# Hougen's isomorphic Hamiltonian and $\ell$-type doubling

A linear molecule has two rotational angles, since turning it about its own axis moves no nucleus of the reference configuration. The components of its angular momentum along molecular axes then fail to obey an angular-momentum algebra. A third, independent angle $\chi$ restores the algebra, and a constraint selects the physical states. The resulting Hamiltonian gives the splitting of the first excited bending level of a linear triatomic molecule.

## Premises and conventions

1. Three nuclei of mass $m_i$ have reference positions $a_i\mathbf e_z$ with $\sum_i m_ia_i=0$, and displacements $\mathbf d_i$ that obey the Eckart conditions $\sum_i m_i\mathbf d_i=0$ and $\sum_i m_ia_i d_{ix}=\sum_i m_ia_i d_{iy}=0$. The centre of mass is at rest.
2. The potential is harmonic, with a degenerate bend of angular frequency $\omega_2$ and two stretches of frequencies $\omega_k$, $k=1,3$, where $\omega_k\neq\omega_2$.
3. The effective moment of inertia, derived below, is replaced by its reference value $I=\sum_i m_ia_i^2$.
4. The kinetic operator is $-\hbar^2/2$ times the Laplace–Beltrami operator of the metric defined by the kinetic energy.
5. The splitting is computed to leading order in $B=\hbar^2/2I$.

The axes without $\chi$ are $\mathbf e_x=\mathbf e_\theta$, $\mathbf e_y=\mathbf e_\phi$, $\mathbf e_z=\mathbf e_r$, with $\theta,\phi$ the polar angles of the molecular axis.

## Kinetic energy

Write the displacements in normal coordinates:
$$
\sqrt{m_i}\,\mathbf d_i=u_i(Q_x\mathbf e_x+Q_y\mathbf e_y)+\sum_k t_{ik}Q_k\mathbf e_z .
$$
The unit vector $u$ is orthogonal to the vectors with components $\sqrt{m_i}$ and $\sqrt{m_i}a_i$. The vectors $t_1,t_3$ are orthonormal and orthogonal to $\sqrt{m_i}$. Define
$$
\zeta_{2k}=\sum_i u_it_{ik},\qquad \zeta_{21}^2+\zeta_{23}^2=1. \tag{1}
$$
The sum rule follows because $t_1,t_3$ and the normalised translation vector form an orthonormal basis of three-dimensional space, and $u$ has no component along the translation.

With frame angular velocity $\boldsymbol\omega$, the velocity of nucleus $i$ is $\dot{\mathbf d}_i+\boldsymbol\omega\times(a_i\mathbf e_z+\mathbf d_i)$, the dot acting on the components. By the Eckart conditions, the cross term between $\boldsymbol\omega\times a_i\mathbf e_z$ and $\dot{\mathbf d}_i$ vanishes, and the one with $\boldsymbol\omega\times\mathbf d_i$ reduces to
$$
\sum_i m_i(\boldsymbol\omega\times a_i\mathbf e_z)\cdot(\boldsymbol\omega\times\mathbf d_i)=D(\omega_x^2+\omega_y^2),\qquad D=\sum_i m_ia_id_{iz}.
$$
The mass-weighted vector $\sqrt{m_i}\,\boldsymbol\omega\times\mathbf d_i$ has no translational part. Its projections on the two normalised rotation vectors $\sqrt{m_i}\,\mathbf e_{x,y}\times a_i\mathbf e_z/\sqrt I$ are $\omega_xD/\sqrt I$ and $\omega_yD/\sqrt I$. Its remaining part lies in the vibrational space. Hence
$$
2T=I'(\omega_x^2+\omega_y^2)+V_x^2+V_y^2+\sum_kV_k^2,\qquad I'=I+2D+\frac{D^2}{I}=\frac{(I+D)^2}{I}, \tag{2}
$$
$$
V_x=\dot Q_x+\omega_y\sum_k\zeta_{2k}Q_k-\omega_zQ_y,\quad
V_y=\dot Q_y+\omega_zQ_x-\omega_x\sum_k\zeta_{2k}Q_k,
$$
$$
V_k=\dot Q_k+\zeta_{2k}(\omega_xQ_y-\omega_yQ_x).
$$
Premise 3 now sets $I'=I$. The vibrational momenta are $P_x=V_x$, $P_y=V_y$, $P_k=V_k$. The terms of $\partial T/\partial\boldsymbol\omega$ that come from them form the vibrational angular momentum:
$$
\pi_x=\sum_k\zeta_{2k}(Q_yP_k-Q_kP_y),\quad
\pi_y=\sum_k\zeta_{2k}(Q_kP_x-Q_xP_k),\quad
\pi_z=Q_xP_y-Q_yP_x. \tag{3}
$$

## The Hamiltonian with two angles

The frame turns with $\boldsymbol\omega=\dot\phi\,\mathbf e_Z+\dot\theta\,\mathbf e_\phi$, and $\mathbf e_Z=\cos\theta\,\mathbf e_r-\sin\theta\,\mathbf e_\theta$, so
$$
\omega_x=-\dot\phi\sin\theta,\qquad \omega_y=\dot\theta,\qquad \omega_z=\dot\phi\cos\theta .
$$
The conjugate momenta are $p_\theta=I\omega_y+\pi_y$ and $p_\phi=-\sin\theta\,(I\omega_x+\pi_x)+\cos\theta\,\pi_z$. Define $A_x=I\omega_x+\pi_x$ and $A_y=I\omega_y+\pi_y$, the transverse components of $\partial T/\partial\boldsymbol\omega$. Then
$$
A_x=\cot\theta\,\pi_z-\frac{p_\phi}{\sin\theta},\qquad A_y=p_\theta .
$$

From here on $A$, $\pi$, $J$, $p_\theta$ and $p_\phi$ are measured in units of $\hbar$, so $p_\theta=-i\partial_\theta$ and $p_\phi=-i\partial_\phi$. Let $X_x=A_x-\pi_x$ and $X_y=A_y-\pi_y$. The metric gives the volume element $\sin\theta\,d\theta\,d\phi\,dQ$ up to a constant. The Laplace–Beltrami operator corresponds to the sum of $X^\dagger X$ over orthonormal momenta, with adjoints taken in this measure. Here $X_x^\dagger=X_x$, while $p_\theta^\dagger=(\sin\theta)^{-1}p_\theta\sin\theta=p_\theta-i\cot\theta$. Therefore
$$
H=B\left[X_x^2+X_y^2-i\cot\theta\,X_y\right]+H_v,\qquad
H_v=\tfrac12\sum_{r}(P_r^2+\omega_r^2Q_r^2), \tag{4}
$$
where $r$ runs over $x,y,1,3$ and $\omega_x=\omega_y=\omega_2$ in $H_v$.

Direct differentiation gives $[A_x,A_y]=-i(\pi_z+\cot\theta\,A_x)$. This is not an angular-momentum relation, and $A_x$ contains $\pi_z$, which does not commute with $\pi_x$ and $\pi_y$.

## The third angle

Turn the transverse axes by $\chi$ about $\mathbf e_z$. If $(Q_x,Q_y)$ are components along the turned axes, the components along the old ones are
$$
Q_x^0=\cos\chi\,Q_x-\sin\chi\,Q_y,\qquad Q_y^0=\sin\chi\,Q_x+\cos\chi\,Q_y .
$$
To every wavefunction $\psi(\theta,\phi,Q^0)$ of the molecule assign
$$
(U\psi)(\theta,\phi,\chi,Q)=\psi(\theta,\phi,Q^0(\chi,Q)). \tag{5}
$$
The stretching coordinates are unchanged. Rotation preserves $dQ$, so $U/\sqrt{2\pi}$ preserves norms when $\chi$ is integrated over $2\pi$.

**Constraint.** Let $J_z=-i\partial_\chi$. The chain rule gives $\partial_\chi=Q_x^0\partial_{Q_y^0}-Q_y^0\partial_{Q_x^0}$ on $U\psi$, hence
$$
J_z\,U\psi=\pi_z\,U\psi. \tag{6}
$$
Conversely, (6) integrates to $\Psi(\chi)=e^{i\chi\pi_z}\Psi(0)$, which has the form (5). The images of the true wavefunctions are thus precisely the functions with $J_z=\pi_z$.

**Algebra.** On the enlarged space, where $\chi$ is independent of $Q$, replace $\pi_z$ in $A_x$ by $J_z$:
$$
\tilde A_x=\cot\theta\,J_z-\frac{p_\phi}{\sin\theta},\qquad \tilde A_y=p_\theta,
$$
$$
J_x=\cos\chi\,\tilde A_x+\sin\chi\,\tilde A_y,\qquad
J_y=-\sin\chi\,\tilde A_x+\cos\chi\,\tilde A_y. \tag{7}
$$
These operators commute with every $\pi_\alpha$. Using $[\tilde A_x,\cos\chi]=i\cot\theta\sin\chi$ and $[\tilde A_x,\sin\chi]=-i\cot\theta\cos\chi$,
$$
[J_x,J_y]=[\tilde A_x,\tilde A_y]+i\cot\theta\,\tilde A_x .
$$
Since $[\tilde A_x,\tilde A_y]=-i(J_z+\cot\theta\,\tilde A_x)$, this is $-iJ_z$. Differentiating (7) with respect to $\chi$ gives the other two relations, so that
$$
[J_x,J_y]=-iJ_z,\qquad [J_y,J_z]=-iJ_x,\qquad [J_z,J_x]=-iJ_y. \tag{8}
$$
This is the anomalous algebra of body-fixed components.

**Hamiltonian.** Define
$$
H_{\rm iso}=B\left[(J_x-\pi_x)^2+(J_y-\pi_y)^2\right]+H_v. \tag{9}
$$
Let $K_x=J_x-\pi_x$, $K_y=J_y-\pi_y$ and
$$
Y_x=\tilde A_x-(\cos\chi\,\pi_x-\sin\chi\,\pi_y),\qquad
Y_y=\tilde A_y-(\sin\chi\,\pi_x+\cos\chi\,\pi_y).
$$
The brackets are the old-axis components of $\boldsymbol\pi$. With (6), $Y_xU\psi=UX_x\psi$ and $Y_yU\psi=UX_y\psi$. Moreover $K_x=\cos\chi\,Y_x+\sin\chi\,Y_y$ and $K_y=-\sin\chi\,Y_x+\cos\chi\,Y_y$. In the sum of squares, $Y_x$ differentiates the trigonometric coefficients and $Y_y$ does not. The extra terms proportional to $Y_x$ cancel, and those proportional to $Y_y$ add:
$$
K_x^2+K_y^2=Y_x^2+Y_y^2-i\cot\theta(\cos^2\chi+\sin^2\chi)Y_y
=Y_x^2+Y_y^2-i\cot\theta\,Y_y .
$$
This is the bracket in (4). Since $H_v$ is invariant under the rotation of $(Q_x,Q_y)$,
$$
H_{\rm iso}U\psi=UH\psi. \tag{10}
$$
The spectrum of $H$ is therefore that of $H_{\rm iso}$ on the subspace $J_z=\pi_z$.

The subspace is invariant. From (3), $[\pi_z,\pi_x]=i\pi_y$ and $[\pi_z,\pi_y]=-i\pi_x$. With (8), $[J_z-\pi_z,K_x]=-iK_y$ and $[J_z-\pi_z,K_y]=iK_x$, so $J_z-\pi_z$ commutes with $K_x^2+K_y^2$. In a basis with integer eigenvalues $k$ of $J_z$ and $\ell$ of $\pi_z$, the physical states have $k=\ell$.

## Coupling of the two bending states

For fixed total angular momentum $J\ge1$ and fixed space-fixed projection, the level with one bending quantum contains $|k,\ell\rangle=|1,1\rangle$ and $|-1,-1\rangle$. Equation (8) makes $J_x-iJ_y$ raise $k$. Put $L_\pm=J_x\mp iJ_y$ and $\pi_\pm=\pi_x\pm i\pi_y$. With the usual positive phase choice,
$$
L_\pm|J,k\rangle=\sqrt{J(J+1)-k(k\pm1)}\,|J,k\pm1\rangle .
$$
Expanding (9),
$$
H_{\rm iso}=H_v+B(J_x^2+J_y^2+\pi_x^2+\pi_y^2)+W,\qquad
W=-B(L_+\pi_++L_-\pi_-). \tag{11}
$$
Take $H_v$ as the unperturbed operator. Terms other than $W$ conserve $k$, and $W$ changes it by one. The two states, which differ by two in $k$, are therefore coupled in second order through $W$ twice, with intermediate $k=\ell=0$. Each $\pi_\pm$ is linear in a stretching coordinate or momentum, so $W$ has no matrix elements within the level.

The rotational factor is $\langle1|L_+|0\rangle\langle0|L_+|-1\rangle=J(J+1)$. For the vibrational factor, let $a_\pm^\dagger$ create a bending quantum with $\ell=\pm1$ and $b_k^\dagger$ a stretching quantum. Then
$$
Q_x+iQ_y=\sqrt{\tfrac{\hbar}{\omega_2}}(a_-+a_+^\dagger),\qquad
P_x+iP_y=-i\sqrt{\hbar\omega_2}\,(a_--a_+^\dagger),
$$
$$
Q_k=\sqrt{\tfrac{\hbar}{2\omega_k}}(b_k+b_k^\dagger),\qquad
P_k=-i\sqrt{\tfrac{\hbar\omega_k}{2}}(b_k-b_k^\dagger).
$$
From (3), $\hbar\pi_+=i\sum_k\zeta_{2k}[Q_k(P_x+iP_y)-(Q_x+iQ_y)P_k]$ when $\pi_+$ is in units of $\hbar$. Substitution yields
$$
\pi_+=\sum_k\frac{\zeta_{2k}}{\sqrt2}\left[\sigma_k(b_k^\dagger a_--b_ka_+^\dagger)+\delta_k(b_k^\dagger a_+^\dagger-b_ka_-)\right], \tag{12}
$$
$$
\sigma_k=\frac{\omega_k+\omega_2}{\sqrt{\omega_k\omega_2}},\qquad
\delta_k=\frac{\omega_k-\omega_2}{\sqrt{\omega_k\omega_2}} .
$$

Starting from $a_-^\dagger|0\rangle$, two paths lead to $a_+^\dagger|0\rangle$ for each stretch:

- Through $b_k^\dagger|0\rangle$, the product of matrix elements is $-\zeta_{2k}^2\sigma_k^2/2$ and the energy denominator is $\hbar(\omega_2-\omega_k)$.
- Through $b_k^\dagger a_+^\dagger a_-^\dagger|0\rangle$, the product is $-\zeta_{2k}^2\delta_k^2/2$ and the denominator is $-\hbar(\omega_2+\omega_k)$.

The effective coupling is $B^2J(J+1)S$, with
$$
S=\sum_k\frac{\zeta_{2k}^2}{2\hbar\omega_2\omega_k}
\left[\frac{(\omega_k+\omega_2)^2}{\omega_k-\omega_2}+\frac{(\omega_k-\omega_2)^2}{\omega_k+\omega_2}\right].
$$
Over the common denominator $\omega_k^2-\omega_2^2$ the bracket has numerator $(\omega_k+\omega_2)^3+(\omega_k-\omega_2)^3=2\omega_k(\omega_k^2+3\omega_2^2)$. Thus
$$
S=\frac1{\hbar\omega_2}\sum_k\zeta_{2k}^2\,\frac{\omega_k^2+3\omega_2^2}{\omega_k^2-\omega_2^2}
=\frac1{\hbar\omega_2}\left[1+4\sum_k\frac{\zeta_{2k}^2\omega_2^2}{\omega_k^2-\omega_2^2}\right], \tag{13}
$$
where the last step uses the sum rule (1).

The diagonal elements for the two states are equal. The reflection $Q_y\to-Q_y$ combined with $e^{-i\pi J_y}$, in which $\pi$ is the number, reverses the $x$ and $z$ components of both $\mathbf J$ and $\boldsymbol\pi$. It leaves $H_{\rm iso}$ unchanged and exchanges the two states. The eigenstates are therefore $(|1,1\rangle\pm|-1,-1\rangle)/\sqrt2$, and their separation is twice the coupling:
$$
\boxed{\Delta E=q\,J(J+1),\qquad
q=\frac{2B^2}{\hbar\omega_2}\left[1+4\sum_{k=1,3}\frac{\zeta_{2k}^2\,\omega_2^2}{\omega_k^2-\omega_2^2}\right].} \tag{14}
$$
If $B$, $q$ and the vibrational quanta are all expressed as wavenumbers, $\hbar\omega_2$ is replaced by the bending wavenumber $\tilde\nu_2$.

## Illustration: the bend of a model O–C–S molecule

Consider a model linear molecule with masses $m_1=$ 16 amu (O), $m_2=$ 12 amu (C) and $m_3=$ 32 amu (S). Its assumed parameters are the bond lengths $r_1=$ 1.2 Å (O–C) and $r_2=$ 1.6 Å (C–S), the stretching force constants $f_1=$ 1500 N/m and $f_2=$ 750 N/m without interaction constant, and the bending wavenumber $\tilde\nu_2=$ 500 cm$^{-1}$. The results belong to this model.

**Rotation.** The moment of inertia is
$$
I=\frac{m_1m_2r_1^2+m_2m_3r_2^2+m_1m_3(r_1+r_2)^2}{m_1+m_2+m_3},
$$
which gives $B/hc=$ 0.1918 cm$^{-1}$.

**Stretches.** The potential $\tfrac12f_1(d_{2z}-d_{1z})^2+\tfrac12f_2(d_{3z}-d_{2z})^2$ has the mass-weighted force matrix
$$
F=\begin{pmatrix}
f_1/m_1&-f_1/\sqrt{m_1m_2}&0\\
-f_1/\sqrt{m_1m_2}&(f_1+f_2)/m_2&-f_2/\sqrt{m_2m_3}\\
0&-f_2/\sqrt{m_2m_3}&f_2/m_3
\end{pmatrix}.
$$
Its nonzero eigenvalues $\omega_1^2<\omega_3^2$ correspond to $\tilde\nu_1=$ 842.2 cm$^{-1}$ and $\tilde\nu_3=$ 2112 cm$^{-1}$.

**Coriolis constants.** Orthogonality to translation and rotation fixes the bending vector up to normalisation:
$$
u\propto\left(\frac{r_2}{\sqrt{m_1}},\,-\frac{r_1+r_2}{\sqrt{m_2}},\,\frac{r_1}{\sqrt{m_3}}\right).
$$
Expanding the normalised $u$ in the eigenvectors of $F$ gives $u^{T}Fu=\zeta_{21}^2\omega_1^2+\zeta_{23}^2\omega_3^2$. With (1),
$$
\zeta_{21}^2=\frac{\omega_3^2-u^{T}Fu}{\omega_3^2-\omega_1^2},\qquad \zeta_{23}^2=1-\zeta_{21}^2,
$$
so $\zeta_{21}^2=$ 0.0209 and $\zeta_{23}^2=$ 0.979.

**Splitting.** The bracket in (14) equals 1.278, and
$$
q/hc=\frac{2(B/hc)^2}{\tilde\nu_2}\left[1+4\sum_k\frac{\zeta_{2k}^2\tilde\nu_2^2}{\tilde\nu_k^2-\tilde\nu_2^2}\right]
$$
is 1.88 × 10⁻⁴ cm$^{-1}$. For $J=$ 5 the two components of the bending level are separated by 0.00564 cm$^{-1}$. The ratio of $BJ(J+1)$ to the smaller vibrational gap $hc(\tilde\nu_1-\tilde\nu_2)$ is then 0.017.

How does the doubling constant change with the bending wavenumber, and how much of it comes from the stretch-dependent terms in the bracket of (14)? The plot shows $q/hc$ against $\tilde\nu_2$, with the masses, bond lengths and stretching force constants of the model held fixed, beside the value obtained when the bracket is set to 1. The latter falls steadily, whereas the full result lies above it, passes through a minimum and rises again as $\tilde\nu_2$ approaches $\tilde\nu_1=$ 842.2 cm$^{-1}$.

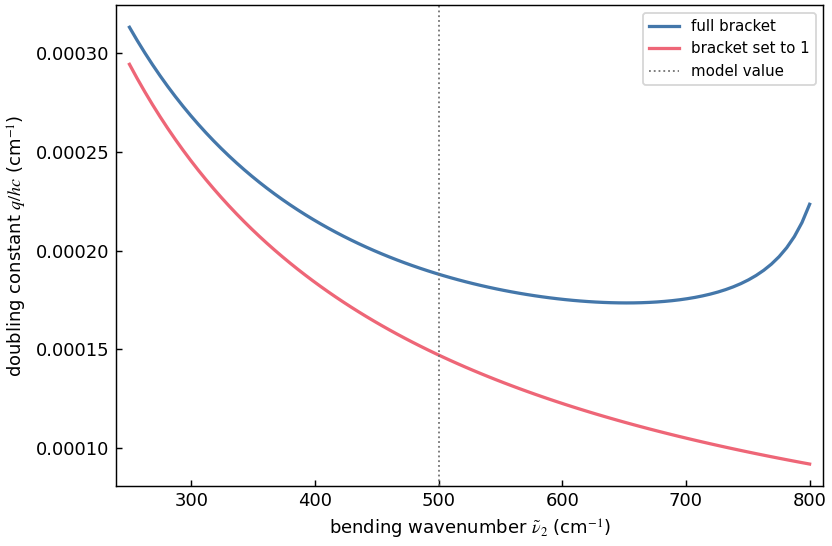

